\section*{Appendix: Response of anisotropic electron diffusion}

An electron swarm drifts through a model gas of density $N$, with the molecular mass of nitrogen, at a reduced field $E/N=20$~Td ($1\,\mathrm{Td}=10^{-21}\,\mathrm{V\,m^2}$). How does the ratio $R=D_L/D_T$ of longitudinal to transverse diffusion respond to changes in density, field, inelastic loss and cross section?

\subsection*{Generalised Einstein relation}

Electrons of mass $m$, density $n$, mean velocity $\mathbf u$ and mean energy $\varepsilon=\frac32k_BT+\frac12mu^2$ feel a uniform static force $\mathbf F=-e\mathbf E$ along $+z$. We assume a cold gas, isotropic electron temperature $T$, zero heat flux, and no ionisation, attachment or space charge. Momentum-transfer theory evaluates the momentum-transfer frequency $\nu$ and the power loss per electron $P$ at $\varepsilon$. With $d/dt=\partial_t+\mathbf u\cdot\nabla$,
\begin{equation}
\begin{aligned}
nm\,d\mathbf u/dt&=n\mathbf F-\nabla(nk_BT)-nm\nu\mathbf u,\\
n\,d\varepsilon/dt&=n\mathbf u\cdot\mathbf F-\nabla\cdot(nk_BT\mathbf u)-nP.
\end{aligned}
\end{equation}
In the hydrodynamic regime, derivatives of $\mathbf u$, $\varepsilon$ and $T$ are of second order in density gradients. To first order,
\begin{equation}
m\nu\mathbf u=\mathbf F_*,\qquad P=\mathbf u\cdot\mathbf F_*,\qquad \mathbf F_*=\mathbf F-k_BT\,\nabla\ln n .
\end{equation}
These are the balances of a uniform swarm under the force $\mathbf F_*$, so $\mathbf u=W(F_*)\,\mathbf F_*/F_*$, where $W$ is the drift speed. Expanding and comparing with $n\mathbf u=(nW-D_L\partial_zn)\hat{\mathbf z}-D_T\nabla_\perp n$ gives, with $\mu=W/E$ and derivatives at fixed $N$,
\begin{equation}
D_T=\frac{k_BT}{e}\mu,\qquad D_L=\frac{k_BT}{e}\frac{dW}{dE},\qquad
R=\frac{d\ln W}{d\ln E}=1+\frac{d\ln\mu}{d\ln E}.
\end{equation}

Write $\nu=N\sigma\sqrt{2\varepsilon/m}$ and $P=\delta\nu\varepsilon$, with cross section $\sigma(\varepsilon)$ and fractional energy loss $\delta(\varepsilon)$. The uniform balances become
\begin{equation}\label{eq:uniform}
W=\sqrt{\delta\varepsilon/m},\qquad eE/N=\sigma\varepsilon\sqrt{2\delta}.
\end{equation}
With slopes $s=d\ln\sigma/d\ln\varepsilon$ and $r=d\ln\delta/d\ln\varepsilon$,
\begin{equation}\label{eq:ratio}
R=\frac{1+r}{2+2s+r},
\end{equation}
where numerator and denominator are taken positive.

\subsection*{Model and predictions}

Take $\sigma=\sigma_0$ and $\delta=2m/M+\delta_1e^{-\varepsilon_1/\varepsilon}$, the sum of elastic and inelastic losses, with $M=28$~amu and assumed values $\sigma_0=10$~\AA$^2$, $\delta_1=0.1$ and $\varepsilon_1=2$~eV. All numerical results are this model's. The reference state has $\varepsilon_0=1.10$~eV and $r=(\varepsilon_1/\varepsilon_0)[1-2m/(M\delta)]=1.81$. Elastic collisions supply 0.24\,\% of its loss, so for estimates we set $r\simeq\varepsilon_1/\varepsilon$.

\emph{Density.} Doubling $N$ at fixed $E/N$ preserves $\varepsilon$, $W$ and $R$. It halves $\mu$ and therefore both diffusion coefficients.

\emph{Field.} A stronger field heats the electrons, lowering $r$ and hence $R$.

\emph{Inelastic loss.} A larger $\delta_1$ cools them and raises $R$. Setting $\delta_1=0$ leaves $r=s=0$, so $R=1/2$.

\emph{Cross section.} The tilt $\sigma=\sigma_0(\varepsilon/\varepsilon_0)^s$ preserves $\varepsilon$, $W$ and $D_T$, and acts on $D_L$ alone. The front of a pulse, where $\partial_zn<0$, has larger $F_*$ and is hotter than the rear. Positive $s$ adds friction at the front and lowers $R$. At $s=-1/2$, $\nu$ is constant and $R=1$.

For the sizes, Eq.~\eqref{eq:uniform} gives $(2+r)\,d\ln\varepsilon=2\,d\ln(E/N)-d\ln\delta_1$. With $dr\simeq-r\,d\ln\varepsilon$, linearising Eq.~\eqref{eq:ratio} about the reference state yields
\begin{equation}\label{eq:response}
\Delta R\simeq\frac{r}{(2+r)^3}\left[\Delta\ln\delta_1-2\Delta\ln\frac{E}{N}\right]-\frac{2(1+r)}{(2+r)^2}\,\Delta s .
\end{equation}

\subsection*{Calculation}

Solving Eq.~\eqref{eq:uniform} with the full $\delta$ and applying Eq.~\eqref{eq:ratio} gives the following values. The first three predictions use Eq.~\eqref{eq:response}; the last two use $R=1/2$ and $R=1$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $\varepsilon$ (eV) & $W$ (km/s) & $R$ & $\Delta R$ predicted & $\Delta R$ calculated\\
\hline
None & 1.10 & 56.4 & 0.737 & -- & --\\
$E/N$ doubled & 1.64 & 92.5 & 0.689 & $-0.045$ & $-0.048$\\
$\delta_1$ doubled & 0.928 & 61.6 & 0.759 & $0.023$ & $0.022$\\
$s=1/4$ & 1.10 & 56.4 & 0.652 & $-0.097$ & $-0.086$\\
$\delta_1=0$ & 22.6 & 12.5 & 0.500 & $-0.237$ & $-0.237$\\
$s=-1/2$ & 1.10 & 56.4 & 1.000 & $0.263$ & $0.263$\\
\hline
\end{tabular}
\end{center}

The three linear estimates have the correct sign and lie within one sixth of the calculated changes. The tilt $s=1/4$ lowers $R$ more than doubling the field does.

The plot below shows $R$ against $E/N$ for the reference model ($\sigma_0=10$~\AA$^2$, $\delta_1=0.1$, $\varepsilon_1=2$~eV), for doubled $\delta_1$, and for the tilt $s=1/4$, taken at each field about the mean energy of the untilted model. All three curves fall as the field heats the electrons, and the vertical line marks the reference field of 20~Td. Over the whole range shown, doubling $\delta_1$ raises $R$ by less than the tilt lowers it.

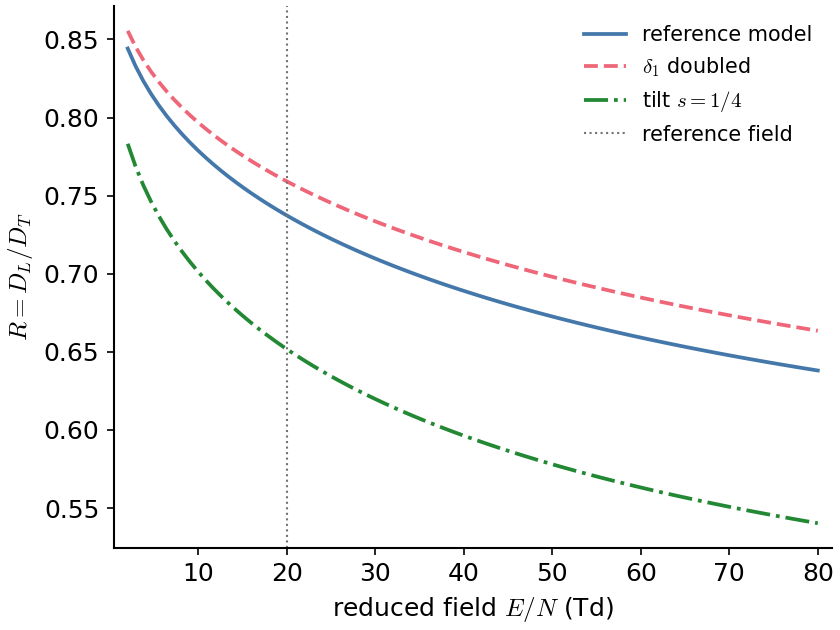

